# Appendix: Rectified self-bias of a capacitively driven floating surface

The surface of a substrate faces a plasma and is driven through a blocking capacitor. This appendix derives the mean voltage across its sheath, and the part of that voltage produced by the radio-frequency drive, from a balance of electron and ion fluxes averaged over one period.

## 1. Premises and conventions

The electron temperature $T_e$ is expressed in volts, so that $eT_e$ is an energy and $e>0$ is the elementary charge. The electron mass is $m$ and the ion mass is $M$. The sheath voltage $V(t)$ is the potential of the sheath edge minus the potential of the surface. A positive $V$ therefore repels electrons from the surface, and the surface potential measured from the sheath edge is $-V$. Fluxes toward the surface count as positive. Angle brackets denote the mean over one period $2\pi/\omega$.

The premises are as follows.

1. The sheath is planar and collisionless, and all quantities depend on the distance from the surface and on time alone.
2. There is one species of singly charged positive ion. It reaches the surface with the constant Bohm flux
$$\Gamma_i=n_s u_B,\qquad u_B=\sqrt{\frac{eT_e}{M}},$$
where $n_s$ is the density at the sheath edge.
3. Electrons that enter the sheath have a Maxwellian distribution of the velocity component $v>0$ toward the surface,
$$f(v)=n_s\sqrt{\frac{m}{2\pi eT_e}}\,\exp\!\left(-\frac{mv^2}{2eT_e}\right).$$
4. The potential varies monotonically across the sheath and stays fixed during the transit of an electron.
5. The surface absorbs each arriving electron and ion and emits no charge.
6. The sheath voltage is
$$V(t)=\bar V+V_{\rm rf}\cos\omega t,\qquad V_{\rm rf}\ge 0.$$
Here $V_{\rm rf}$ is the amplitude across this sheath, not the amplitude at the generator.
7. The whole current collected by the surface flows through the blocking capacitor, and the discharge is in a periodic steady state.
8. The sheath voltage does not become negative, $V(t)\ge 0$ at each phase. Section 8 turns this premise into a bound on $V_{\rm rf}$.

The ratio of amplitude to electron temperature is written
$$x=\frac{V_{\rm rf}}{T_e}.$$

## 2. The condition of zero mean current

The total current density entering the surface from the plasma side is the sum of the conduction and displacement parts,
$$J(t)=e\left[\Gamma_i-\Gamma_e(t)\right]+\varepsilon_0\frac{dE}{dt},$$
where $E$ is the field component at the surface, directed toward the surface.

By premise 7, $J$ multiplied by the surface area is the rate of change of the charge on the blocking capacitor. This charge is periodic, so it returns to its initial value after one period, and $\langle J\rangle=0$. The field $E$ is periodic as well, so
$$\left\langle\frac{dE}{dt}\right\rangle=\frac{\omega}{2\pi}\left[E\!\left(\frac{2\pi}{\omega}\right)-E(0)\right]=0 .$$

The displacement current thus drops out of the mean, and what remains is
$$\langle\Gamma_e\rangle=\Gamma_i. \tag{1}$$

The two fluxes need not be equal at each instant. Their difference is balanced by the displacement current and by the current through the capacitor.

## 3. Electron flux at a given sheath voltage

Consider an instant at which the sheath voltage is $V\ge0$. By premises 1 and 4 the velocity components parallel to the surface are conserved, and the motion normal to the surface conserves energy. An electron reaches the surface if its kinetic energy in the normal direction is at least $eV$, that is, if
$$v\ge v_{\min}=\sqrt{\frac{2eV}{m}} .$$

The flux is the integral of $v f(v)$ over these velocities:
$$\Gamma_e=n_s\sqrt{\frac{m}{2\pi eT_e}}\int_{v_{\min}}^{\infty}v\,\exp\!\left(-\frac{mv^2}{2eT_e}\right)dv .$$

The integrand is the derivative of $-(eT_e/m)\exp[-mv^2/(2eT_e)]$. The upper limit contributes zero, and at the lower limit $mv_{\min}^2/(2eT_e)=V/T_e$. Hence
$$\Gamma_e=n_s\sqrt{\frac{m}{2\pi eT_e}}\;\frac{eT_e}{m}\,\exp\!\left(-\frac{V}{T_e}\right)
=n_s\sqrt{\frac{eT_e}{2\pi m}}\,\exp\!\left(-\frac{V}{T_e}\right). \tag{2}$$

This is the Boltzmann form of the electron flux. Its prefactor equals $n_s\bar v/4$ with the Maxwellian mean speed $\bar v=\sqrt{8eT_e/(\pi m)}$.

## 4. Average over the period

Inserting premise 6 into (2) and writing $\theta=\omega t$ gives
$$\langle\Gamma_e\rangle=n_s\sqrt{\frac{eT_e}{2\pi m}}\,\exp\!\left(-\frac{\bar V}{T_e}\right)A(x),\qquad
A(x)=\frac{1}{2\pi}\int_0^{2\pi}\exp(-x\cos\theta)\,d\theta .$$

To evaluate $A$, expand the exponential. For fixed $x$ the series converges uniformly in $\theta$, because its terms are bounded by $x^n/n!$, so it may be integrated term by term:
$$A(x)=\sum_{n=0}^{\infty}\frac{(-x)^n}{n!}\,c_n,\qquad c_n=\langle\cos^n\theta\rangle .$$

The odd moments vanish, since $\cos\theta$ changes sign under $\theta\to\theta+\pi$. For $n\ge2$, integration by parts with the factors $\cos^{n-1}\theta$ and $\cos\theta$ gives
$$c_n=(n-1)\langle\cos^{n-2}\theta\,\sin^2\theta\rangle=(n-1)(c_{n-2}-c_n),$$
and therefore
$$c_n=\frac{n-1}{n}\,c_{n-2}.$$

Starting from $c_0=1$, this recursion yields
$$c_{2k}=\frac{1\cdot3\cdots(2k-1)}{2\cdot4\cdots(2k)}=\frac{(2k)!}{4^k(k!)^2}.$$

The factor $(2k)!$ cancels in the series, which becomes
$$A(x)=\sum_{k=0}^{\infty}\frac{1}{(k!)^2}\left(\frac{x}{2}\right)^{2k}=I_0(x), \tag{3}$$
the power series of the modified Bessel function of the first kind and order zero.

For $x>0$ every term is positive and the first is 1, so $I_0(x)>1$. The modulation thus raises the mean electron flux at fixed $\bar V$: the gain during the low-voltage part of the period exceeds the loss during the high-voltage part. This is the origin of the rectification.

## 5. Mean sheath voltage and self-bias

With (2) and (3), the balance (1) reads
$$n_s\sqrt{\frac{eT_e}{2\pi m}}\,\exp\!\left(-\frac{\bar V}{T_e}\right)I_0(x)=n_s\sqrt{\frac{eT_e}{M}} .$$

The density and the factor $\sqrt{eT_e}$ cancel, leaving
$$\exp\!\left(\frac{\bar V}{T_e}\right)=\sqrt{\frac{M}{2\pi m}}\;I_0(x). \tag{4}$$

The left side increases strictly with $\bar V$, so there is one solution. Taking the logarithm gives the result:
$$\boxed{\;\bar V=T_e\left[\frac12\ln\frac{M}{2\pi m}+\ln I_0\!\left(\frac{V_{\rm rf}}{T_e}\right)\right]\;} \tag{5}$$

Without drive, $I_0(0)=1$, and (5) reduces to the floating sheath voltage
$$V_0=\frac{T_e}{2}\ln\frac{M}{2\pi m}.$$

The drive adds, at the same $T_e$,
$$\Delta V=\bar V-V_0=T_e\ln I_0\!\left(\frac{V_{\rm rf}}{T_e}\right)\ge0 . \tag{6}$$

Because the surface potential measured from the sheath edge is $-V$, the mean surface potential shifts by $-\Delta V$. This negative shift is the rectified self-bias. It depends on $T_e$ and $V_{\rm rf}$ but not on the ion mass or the density.

The flux waveform follows from the same equations. Dividing (2) by $\Gamma_i$ and using (4) gives
$$\frac{\Gamma_e(t)}{\Gamma_i}=\frac{\exp(-x\cos\omega t)}{I_0(x)} . \tag{7}$$

The ratio is largest at $\cos\omega t=-1$, where the sheath voltage has its minimum, and smallest at $\cos\omega t=1$. For $x>0$ the electron flux exceeds the ion flux while $\cos\omega t<-\ln I_0(x)/x$. Since the integrand of $A$ does not exceed $\exp(x)$ and lies below it except at one phase, $\ln I_0(x)<x$, and this condition has solutions. They occupy the fraction
$$p=\frac1\pi\arccos\frac{\ln I_0(x)}{x} \tag{8}$$
of the period. Because $\ln I_0(x)>0$, this fraction is less than one half.

## 6. Small amplitude

The series (3) begins
$$I_0(x)=1+\frac{x^2}{4}+\frac{x^4}{64}+O(x^6).$$

With $\ln(1+y)=y-y^2/2+O(y^3)$ and $y=x^2/4+x^4/64+O(x^6)$,
$$\ln I_0(x)=\frac{x^2}{4}+\frac{x^4}{64}-\frac{x^4}{32}+O(x^6)=\frac{x^2}{4}-\frac{x^4}{64}+O(x^6).$$

The self-bias therefore starts quadratically in the amplitude:
$$\Delta V=\frac{V_{\rm rf}^2}{4T_e}-\frac{V_{\rm rf}^4}{64\,T_e^3}+O\!\left(\frac{V_{\rm rf}^6}{T_e^5}\right). \tag{9}$$

## 7. Large amplitude

The shift $\theta\to\theta+\pi$ and the symmetry of the cosine turn the integral for $A$ into
$$\exp(-x)\,I_0(x)=\frac1\pi\int_0^{\pi}\exp\!\left[-x(1-\cos\theta)\right]d\theta .$$

Split the integral at $\theta=\pi/2$. On the outer part, $1-\cos\theta\ge1$, so its contribution is at most $\tfrac12\exp(-x)$.

On the inner part use $1-\cos\theta=2\sin^2(\theta/2)$ and substitute
$$s=\sqrt{2x}\,\sin\frac{\theta}{2},\qquad d\theta=\sqrt{\frac2x}\,\frac{ds}{\sqrt{1-s^2/(2x)}} .$$
The upper limit $\theta=\pi/2$ becomes $s=\sqrt x$, and
$$\frac1\pi\int_0^{\pi/2}\exp\!\left[-x(1-\cos\theta)\right]d\theta
=\frac1\pi\sqrt{\frac2x}\int_0^{\sqrt x}\frac{\exp(-s^2)}{\sqrt{1-s^2/(2x)}}\,ds .$$

In this range $s^2/(2x)\le\tfrac12$, so the integrand is bounded by $\sqrt2\exp(-s^2)$, which is integrable. At fixed $s$ the denominator tends to 1 as $x\to\infty$. By dominated convergence the last integral tends to
$$\int_0^\infty\exp(-s^2)\,ds=\frac{\sqrt\pi}{2}.$$

The outer part, multiplied by $\sqrt x$, tends to zero. Consequently
$$\sqrt{2\pi x}\;\exp(-x)\,I_0(x)\to1,\qquad
\ln I_0(x)=x-\frac12\ln(2\pi x)+o(1).$$

Inserting this into (5) gives the large-amplitude form
$$\bar V\simeq V_{\rm rf}+\frac{T_e}{2}\ln\frac{M}{2\pi m}-\frac{T_e}{2}\ln\frac{2\pi V_{\rm rf}}{T_e}, \tag{10}$$
to be used for $x\gg1$ within the bound derived next.

## 8. The bound on the amplitude

The flux (2) presupposes a retarding sheath. The smallest sheath voltage in the period is $V_{\min}=\bar V-V_{\rm rf}$, and by (5)
$$\frac{V_{\min}}{T_e}=\frac12\ln\frac{M}{2\pi m}+\ln I_0(x)-x . \tag{11}$$

Its derivative with respect to $x$ is $I_0'(x)/I_0(x)-1$. With $I_0(x)=\langle\exp(x\cos\theta)\rangle$,
$$\frac{I_0'(x)}{I_0(x)}=\frac{\langle\cos\theta\,\exp(x\cos\theta)\rangle}{\langle\exp(x\cos\theta)\rangle}<1,$$
because the right side is a mean of $\cos\theta$ with positive weights. Thus $V_{\min}$ decreases strictly with $x$ at fixed $T_e$.

For $M>2\pi m$ it starts from the positive value $V_0$, and by Section 7 it falls without limit as $x\to\infty$. It crosses zero at one ratio $x_c$, defined by
$$\exp(-x_c)\,I_0(x_c)=\sqrt{\frac{2\pi m}{M}} . \tag{12}$$

Premise 8 holds for $x\le x_c$. As $M/m\to\infty$, the right side of (12) tends to zero and $x_c$ grows without limit, so the asymptotic form of $I_0$ may be inserted:
$$\frac{1}{\sqrt{2\pi x_c}}\simeq\sqrt{\frac{2\pi m}{M}}\quad\Longrightarrow\quad x_c\simeq\frac{M}{4\pi^2m}. \tag{13}$$

The large-amplitude form (10) accordingly belongs to the window $1\ll x\le x_c$, which opens when $M/m$ is large.

Beyond $x_c$ the sheath voltage is negative during part of the period. Under premise 3 all entering electrons then reach the surface, and their flux stays at $n_s\sqrt{eT_e/(2\pi m)}$ instead of following the exponential in (2). At the $\bar V$ given by (5), the mean electron flux would then be smaller than $\Gamma_i$. Restoring the balance requires a lower $\bar V$, so for $x>x_c$ equation (5) overestimates the mean sheath voltage.

## 9. Numerical illustration: a hydrogen-ion plasma

Take a plasma whose ions are H$^+$, so that $M$ is the proton mass, with $T_e=$ 5 V and a sheath voltage amplitude $V_{\rm rf}=$ 5.5 V. The ratio is $x=$ 1.1.

**Undriven sheath.** The mass ratio gives $M/(2\pi m)=$ 292, and half its logarithm is 2.84. Multiplication by $T_e$ yields $V_0=$ 14.2 V.

**Self-bias.** The Bessel function is $I_0(x)=$ 1.326, with logarithm 0.282. Equation (6) gives $\Delta V=$ 1.41 V, so the mean surface potential moves by this amount in the negative direction.

**Resulting sheath and fluxes.** Equations (5), (7), (8) and (11) give the following values.

| Quantity | Value |
|---|---|
| Mean sheath voltage $\bar V$ | 15.6 V |
| Minimum sheath voltage $\bar V-V_{\rm rf}$ | 10.1 V |
| Maximum sheath voltage $\bar V+V_{\rm rf}$ | 21.1 V |
| Largest $\Gamma_e/\Gamma_i$ in the period | 2.27 |
| Smallest $\Gamma_e/\Gamma_i$ in the period | 0.251 |
| Fraction of the period with $\Gamma_e>\Gamma_i$ | 0.417 |

The minimum voltage is positive, so premise 8 is satisfied. Equation (12) places the bound for H$^+$ at $x_c=$ 46.8, while the estimate (13) gives 46.5. At this electron temperature the bound corresponds to an amplitude of 234 V.

**Choice of formula.** The amplitude is close to $T_e$, so the condition $x\gg1$ of the large-amplitude form is not met. Subtracting $V_0$ from (10) would give a self-bias magnitude of 0.667 V, less than half the value from (6). The two terms written out in (9) give 1.40 V. With the full Bessel function, the mean sheath voltage of the driven surface is 15.6 V, compared with 14.2 V for the undriven one.

The plot below compares the self-bias magnitude from (6) with its two approximations, all divided by $T_e$ and drawn against $x$, so that no value of $T_e$ or $M$ has to be fixed. At the ratio of the example, $x=$ 1.1, the two terms of (9) lie almost on the full result, while the large-amplitude form lies well below it. At larger $x$ the two-term curve bends downward and fails, and the large-amplitude form approaches the full result.

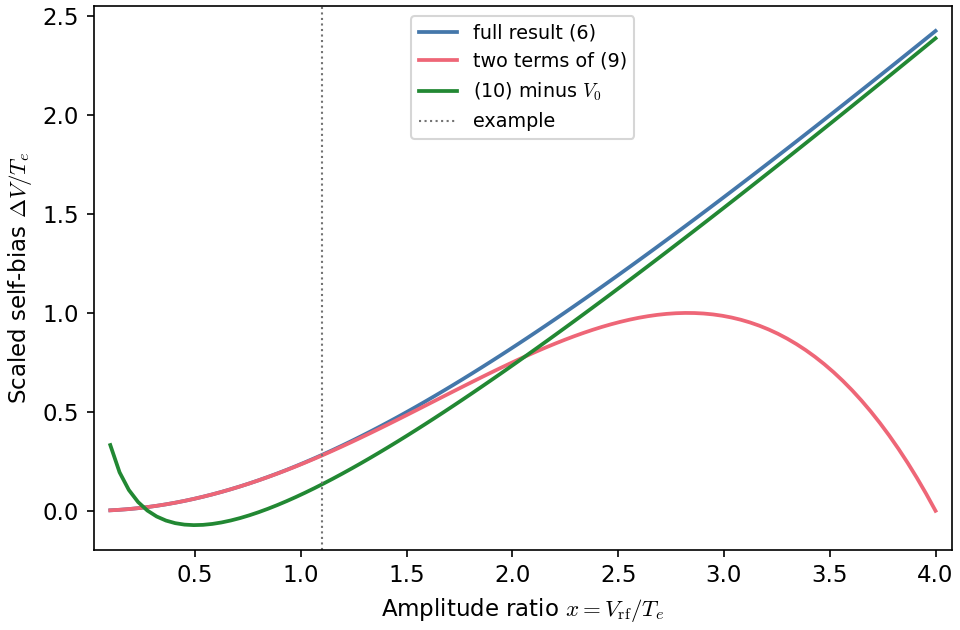

